Level shifts from a singular repulsive spike (Klauder–Harrell)

Lecturer: Take the s states of a particle in a central potential, in units with ħ²/2m = 1. The function u(r), which is r times the radial wave function, obeys Hu = Eu on r > 0 with u(0) = 0, where

H = H₀ + λ/rⁿ,  H₀ = −d²/dr² + V(r).

The term λ/rⁿ is the spike, with λ > 0 and n ≥ 3. The background V is either the oscillator r² or the Coulomb potential −2/r. Functions are real, integrals run from 0 to ∞ unless other limits are stated, and the norm is ‖u‖ = (∫u² dr)^(1/2). Let E₀ and u₀ be a discrete level of H₀ and its eigenfunction, and let E and u belong to the level of H with the same place in ascending order. Both functions have norm 1, and their signs are chosen so that ∫u u₀ dr ≥ 0.

Write u₀ = r w, so that w(0) = u₀′(0). For both backgrounds w is a Laguerre polynomial times a Gaussian or a decaying exponential. Hence w(0) ≠ 0, and w and w′ are bounded and fall off at least exponentially. The symbol o(X) denotes a term whose ratio to X tends to zero as λ → 0.

Problem 1. Show that first-order perturbation theory diverges, and that nevertheless E → E₀ and u → u₀ as λ → 0.

Solution.

Student: The first-order shift is λ∫u₀²/rⁿ dr. Near the origin the integrand behaves as w(0)² r^(2−n), so the integral diverges for n ≥ 3. Why is the level not pushed to infinity, however small λ is?

Lecturer: Because other trial functions have finite energy. If E₀ is the k-th level, multiply each of the lowest k eigenfunctions of H₀ by a ramp that is 0 for r < δ, rises linearly, and is 1 for r > 2δ. The eigenfunctions vanish like r, so the products keep bounded slopes as δ shrinks. Their overlaps and their matrix elements of H₀ therefore change by O(δ). The spike adds at most λ/δⁿ to the mean energy of any normalised combination. Since the spike is positive, the min–max principle gives

E₀ ≤ E ≤ E₀ + O(δ) + λ/δⁿ.

With δ = λ^(1/(n+1)) both extra terms tend to zero, so E → E₀.

Student: Close energies need not mean close wave functions.

Lecturer: Here they do, because the discrete levels of H₀ are nondegenerate and separated by gaps. The mean of H₀ in u is at most E. For the ground level, expand u in the eigenstates of H₀: the weight outside u₀ is at most E − E₀ divided by the gap to the next level, so ‖u − u₀‖ → 0. For a higher level, u is orthogonal to the lower states of H, which converge by induction. Its weight on the lower states of H₀ thus tends to zero, and the same gap argument applies.

Student: But the spike acts near the origin, where dividing by r magnifies any error in u. What happens to u/r?

Lecturer: It is controlled by Hardy's inequality, ‖u/r‖ ≤ 2‖u′‖ for u(0) = 0. For the oscillator, ‖u′‖² ≤ E. For the Coulomb potential, the Cauchy–Schwarz inequality gives ∫(2/r)u² dr ≤ 2‖u/r‖ ≤ 4‖u′‖, so ‖u′‖² − 4‖u′‖ ≤ E. In both cases ‖u′‖ and ‖u/r‖ stay bounded as λ → 0. It follows that, for square-integrable functions φ_λ and φ,

∫φ_λ (u/r) dr → ∫φ w dr  whenever ‖φ_λ − φ‖ → 0.  (1)

To prove this, first take a fixed φ that vanishes near the origin. Then φ/r is square-integrable, and ‖u − u₀‖ → 0 suffices. Any other φ, and φ_λ for small λ, lies arbitrarily close in norm to such a function, and the bound on ‖u/r‖ makes the resulting error arbitrarily small.

Problem 2. Solve the equation of the spike alone at zero energy,

f″ = λf/rⁿ,  (2)

with f(0) = 0 and f/r → 1 as r → ∞. Find also q = rf′ − f.

Solution.

Student: The bound state has an energy and a background potential. Why should an equation without either be relevant?

Lecturer: Put ν = 1/(n − 2), so that 0 < ν ≤ 1, and rescale r = λ^ν x. The kinetic term and the spike then carry the same factor λ^(−2ν), and the full equation becomes

−d²u/dx² + u/xⁿ + λ^(2ν)(V − E)u = 0.

At fixed x the coefficient of the last term tends to zero, even for the Coulomb potential, which contributes −2λ^ν/x. Equation (2) is therefore the limiting equation on the length scale λ^ν.

To solve it, substitute

f = √r y(z),  z = 2ν√λ r^(−1/(2ν)).

Then r d/dr = −(z/2ν) d/dz and λr^(2−n) = z²/(4ν²). Since r²f″ = √r [(r d/dr)² − 1/4]y, equation (2) turns into

(z d/dz)² y = (z² + ν²)y,

the modified Bessel equation of order ν. The origin r = 0 corresponds to z = ∞, where I_ν grows exponentially and K_ν decays, so we keep K_ν. For μ > 0 the function (z/2)^μ K_μ(z) tends to Γ(μ)/2 as z → 0. This fixes the normalisation of g = f/r:

g = [2/Γ(ν)] (z/2)^ν K_ν(z).  (3)

Student: And q = r²g′ needs the derivative of a Bessel function.

Lecturer: Use d(z^ν K_ν)/dz = −z^ν K_(1−ν), together with r = ν^(2ν) λ^ν (z/2)^(−2ν). The result is

q = [2ν^(2ν) λ^ν/Γ(1+ν)] (z/2)^(1−ν) K_(1−ν)(z).  (4)

Because q is positive, g rises from 0 at the origin to 1 at infinity. Because q′ = rf″ = λr^(2−n)g is positive too, q rises from q(0) = 0. Finally, z → 0 both when r → ∞ at fixed λ and when λ → 0 at fixed r. Hence g → 1 at every fixed r as the spike is switched off.

Problem 3. For n > 3, show that far from the origin f approaches the zero-energy solution outside a hard core, and find the radius of that core.

Solution.

Lecturer: Outside an impenetrable wall at r = a, the zero-energy solution of unit slope is r − a, and its q is the constant a. For the spike with n > 3 we have ν < 1, so the small-z limit applies to (4) with μ = 1 − ν. It gives q → a as r → ∞, with

a = ν^(2ν) [Γ(1−ν)/Γ(1+ν)] λ^ν.  (5)

Integrating g′ = q/r² inward from infinity gives

r − f = r ∫ q(s)/s² ds, with s from r to ∞.

The right side is a weighted mean of q over s > r, so it also tends to a. Thus f − (r − a) → 0. Moreover, q/a lies between 0 and 1 and depends on r and λ through z alone, so q/a → 1 at every fixed r as λ → 0.

Student: A wall ends at r = a, whereas the spike has a tail. How much of a comes from that tail?

Lecturer: Integrate q′ = λr^(2−n)g from r to infinity and use g < 1:

0 < a − q(r) < λr^(3−n)/(n − 3).

For n > 3 the contribution from beyond a fixed r is at most of order λ, while a is of order λ^ν with ν < 1.

For n = 4 the formulas are elementary. There ν = 1/2 and K_(1/2)(z) = √(π/2z) exp(−z), so

a = √λ,  g = exp(−a/r),  q = a g.

For n = 5, equation (5) gives a = 0.729 λ^(1/3), and for n = 6 it gives a = 0.676 λ^(1/4).

Problem 4. For n > 3, find the leading shift of any discrete s level, and compare it with the shift caused by a wall at r = a.

Solution.

Student: The function f grows like r and knows nothing about V, so it cannot be the bound state.

Lecturer: Combine it with the unperturbed state by taking ψ = w f = u₀ g. The equation H₀u₀ = E₀u₀ reads

−w″ − 2w′/r + (V − E₀)w = 0.

In (H − E₀)ψ the term −w f″ cancels the spike by (2). What remains is

[−w″ + (V − E₀)w] f − 2w′f′ = 2w′f/r − 2w′f′,

so that

(H − E₀)ψ = −2w′q/r.  (6)

Both ψ and ψ′ fall off exponentially at the two ends of the half-line, so ψ has finite kinetic and spike energy. We may therefore multiply (6) by u, integrate, and move H onto u:

(E − E₀) ∫uψ dr = −2 ∫w′q (u/r) dr.  (7)

No term has been dropped, and (7) holds for n = 3 as well.

Student: It still contains the unknown u on both sides.

Lecturer: Problem 1 supplies its limit. Since 0 < g < 1 and g → 1 at each r, dominated convergence gives ‖ψ − u₀‖ → 0, and so ∫uψ dr → 1. Since 0 < q/a < 1 and q/a → 1 at each r, the function w′q/a tends to w′ in norm. Divide (7) by a and apply (1):

(E − E₀)/a → −2∫w′w dr = w(0)².

The shift is therefore

E − E₀ = a |u₀′(0)|² + o(a),  (8)

with a given by (5). The slope in (8) is that of the normalised unperturbed function. Because a is proportional to λ^ν with ν < 1, the quotient (E − E₀)/λ grows without bound as λ → 0. The level has no finite derivative at λ = 0 and hence no Taylor series there, in agreement with the divergent integral of Problem 1.

Student: You matched the spike to a wall at zero energy. That does not yet show that a wall shifts a bound level by the same amount.

Lecturer: Replace the spike by the wall, and set u, f and q to zero inside it. The argument of Problem 1 goes through with δ = a, because the ramped functions vanish inside the wall. Outside it f = r − a and q = a. Both u and ψ vanish at r = a, so (7) holds with the integrals starting there. Again g and q/a lie between 0 and 1 and tend to 1 at each fixed r as a → 0. The same limit follows, so the wall obeys (8) too.

Problem 5. Find the ground level of −d²/dr² + r² + λ/rⁿ for n > 3 and small λ.

Solution.

Student: I would start from the oscillator ground level 1, with eigenfunction exp(−r²/2).

Lecturer: That function violates u(0) = 0. The lowest eigenfunction that vanishes at the origin is proportional to r exp(−r²/2), with E₀ = 3. Since ∫r² exp(−r²) dr = √π/4, the normalised function has

w = 2π^(−1/4) exp(−r²/2),  |u₀′(0)|² = 4/√π.

Equation (8) gives

E = 3 + 4a/√π + o(a).  (9)

For n = 4 the leading shift is 4√(λ/π).

Student: Then spikes with different exponents but equal a must give the same leading shift. I want to see that in a calculation that does not use ψ.

Lecturer: Put r = exp(t) and u = √r χ(t). The full eigenvalue equation becomes

−d²χ/dt² + [1/4 + r²V + λr^(2−n)]χ = E r²χ.  (10)

Expand χ in sinc functions on a uniform grid in t and diagonalise the resulting matrix problem, choosing λ from (5) to give a prescribed a.

At a = 0.01, the quotient (E − 3)/a comes out as 2.227 for n = 4 and 2.264 for n = 6. At a = 0.001, it is 2.254 for n = 4 and 2.258 for n = 6. For both exponents the smaller radius brings the quotient closer to 4/√π = 2.257.

Problem 6. Find the leading shift for n = 3, and apply it to the oscillator ground level.

Solution.

Student: At n = 3 we have ν = 1, and Γ(1 − ν) in (5) has a pole. An infinite core radius contradicts Problem 1, where the level returned to E₀.

Lecturer: The pole says that q has no finite limit as r → ∞. Equation (7) needs q under an integral with the decaying factor w′, and (4) still supplies it:

q = 2λK₀(2√(λ/r)).

For small z, K₀(z) + ln(z/2) tends to −γ, where γ is Euler's constant. At fixed r, therefore,

q = λ[ln(r/λ) − 2γ + o(1)].

With L = ln(1/λ), this shows that q/(λL) → 1 at each r.

Student: But q is now unbounded, so your argument by dominated convergence has lost its bound.

Lecturer: There is another bound. For n = 3 we have 0 < q′ = λg/r < λ/r. Integrating from r = λ, where q = 2λK₀(2), and using the fact that q increases, we get for all r

q ≤ λ[2K₀(2) + ln(1 + r/λ)].

For L ≥ 1 the logarithm equals L + ln(λ + r), which is at most L + r. Hence q/(λL) ≤ 2K₀(2) + 1 + r. The function (1 + r)w′ is square-integrable, so w′q/(λL) tends to w′ in norm. Dividing (7) by λL and applying (1) gives

E − E₀ = −|u₀′(0)|² λ ln λ + o(λ ln λ).  (11)

For the oscillator ground level the leading shift is −(4/√π) λ ln λ, which is positive for λ < 1.

Student: For n = 3 the coupling λ is a length, so its logarithm depends on the unit.

Lecturer: A change of unit adds a constant to ln λ. That changes the leading term by a multiple of λ, which belongs to the remainder in (11). To check the coefficient, compare two couplings so that any term of E proportional to λ cancels. Solving (10) for the oscillator gives (E − 3)/λ = 17.54 at λ = 0.0001 and 22.73 at λ = 0.00001. The difference of these quotients, divided by the difference in L, is 2.25, to be compared with 4/√π = 2.26.

Problem 7. Model a donor in silicon as an electron in one isotropic parabolic band, with an assumed mass m = 0.3 mₑ. At distance ρ from the donor, take its potential energy to be

−e²/(4πε₀ερ) + C/ρ⁴

for all ρ > 0. Here ε = 11.7 is the static dielectric constant of Si (compiled value, Ioffe Institute), and the core correction has the assumed strength C = 0.1 meV nm⁴. Find the shifts of the 1s and 2s levels of this model.

Solution.

Lecturer: Measure lengths in the effective Bohr radius ℓ and energies in the effective Rydberg energy R:

ℓ = 4πε₀εħ²/(me²) = 2.06 nm,  R = ħ²/(2mℓ²) = 29.8 meV.

With r = ρ/ℓ the Hamiltonian is −d²/dr² − 2/r + λ/r⁴, where λ = C/(Rℓ⁴) = 1.85 × 10⁻⁴. By Problem 3 the core radius is a = √λ = 0.0136. In ordinary units it is

b = aℓ = √(2mC)/ħ = 0.0281 nm.

The unperturbed s level with principal quantum number N has E₀ = −1/N² and

w = 2N^(−5/2) exp(−r/N) L¹_(N−1)(2r/N),

where the associated Laguerre polynomial L¹_(N−1) equals N at the origin. Hence |u₀′(0)|² = 4/N³, and (8) gives the leading shift in ordinary units,

ΔE = 4Rb/(N³ℓ) = 4√(RC)/(N³ℓ²).  (12)

This is 1.62 meV for 1s and 0.203 meV for 2s, both upward.

Student: At ρ = ℓ the correction is C/ℓ⁴ = 0.00551 meV. Your 1s shift is 294 times that. And (8) describes a limit, so why should I trust it at this λ?

Lecturer: The energy C/ℓ⁴ equals λR, whereas the leading 1s shift is 4√λ R. Their ratio 4/√λ expresses the non-analytic dependence found in Problem 4. At finite λ, the function ψ gives a bound. For 1s we have w′ = −w and q = a g, so ψ is proportional to r exp(−r − a/r), and (6) becomes

(H + 1)ψ = 2aψ/r².

The variational principle then gives E + 1 ≤ 2a ∫(ψ²/r²) dr / ∫ψ² dr. Use the integral

∫r^(p−1) exp(−2r − 2a/r) dr = 2a^(p/2) K_p(4√a)

with p = 1 and p = 3 to obtain

E + 1 ≤ 2K₁(4√a)/K₃(4√a).  (13)

For small z, K₁ behaves as 1/z and K₃ as 8/z³, so the bound approaches 4a and reproduces (12).

Student: A bound from one side still does not fix the level.

Lecturer: Diagonalising (10) with V = −2/r does. Here are the 1s shifts in meV for our C and for two weaker assumed strengths, with C in meV nm⁴:

C | leading term (12) | upper bound (13) | numerical (10) | numerical ÷ leading
0.1 | 1.622 | 1.405 | 1.341 | 0.827
0.001 | 0.1622 | 0.1581 | 0.1571 | 0.969
0.00001 | 0.01622 | 0.01616 | 0.01615 | 0.996

In each row the numerical shift lies below the bound, and the bound lies below the leading term. The ratio in the last column rises toward 1 as C decreases, as (8) requires.

The bound (13) merges with the leading term (12) for weak cores and falls ever further below it as C grows. The plot shows this bound and the three numerical 1s shifts, each divided by the leading term, for m = 0.3 mₑ and ε = 11.7. At C = 0.1 meV nm⁴ the bound has dropped to 0.867 and the numerical value to 0.827, so the bound accounts for most of the departure from (12).

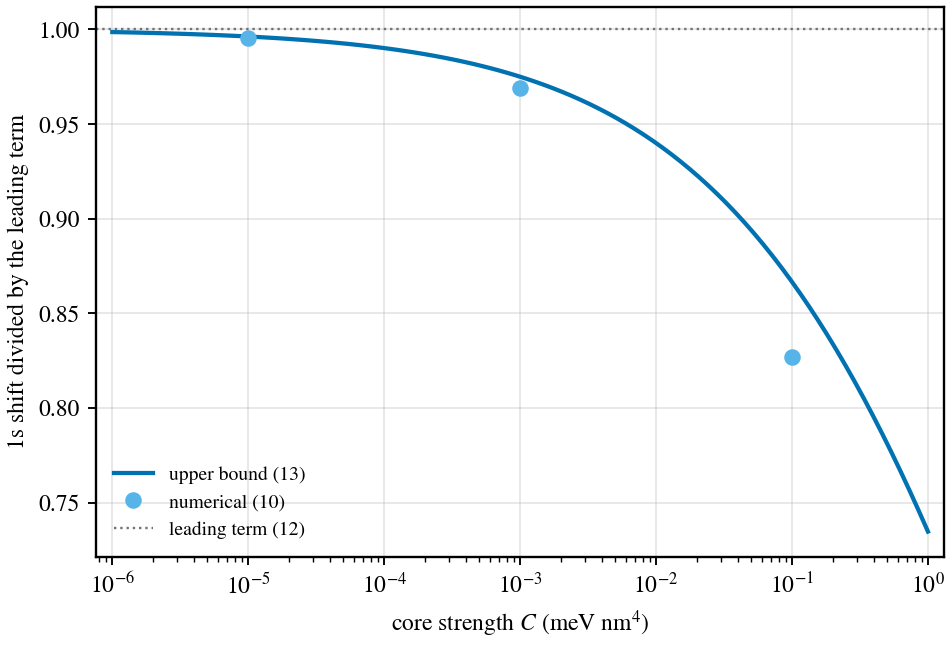

For the model donor with C = 0.1 meV nm⁴, the numerical 2s shift is 0.170 meV, against the leading term 0.203 meV. The numerical 1s shift is 1.34 meV, against the leading term 1.62 meV, and it lowers the binding energy from 29.8 meV to 28.5 meV.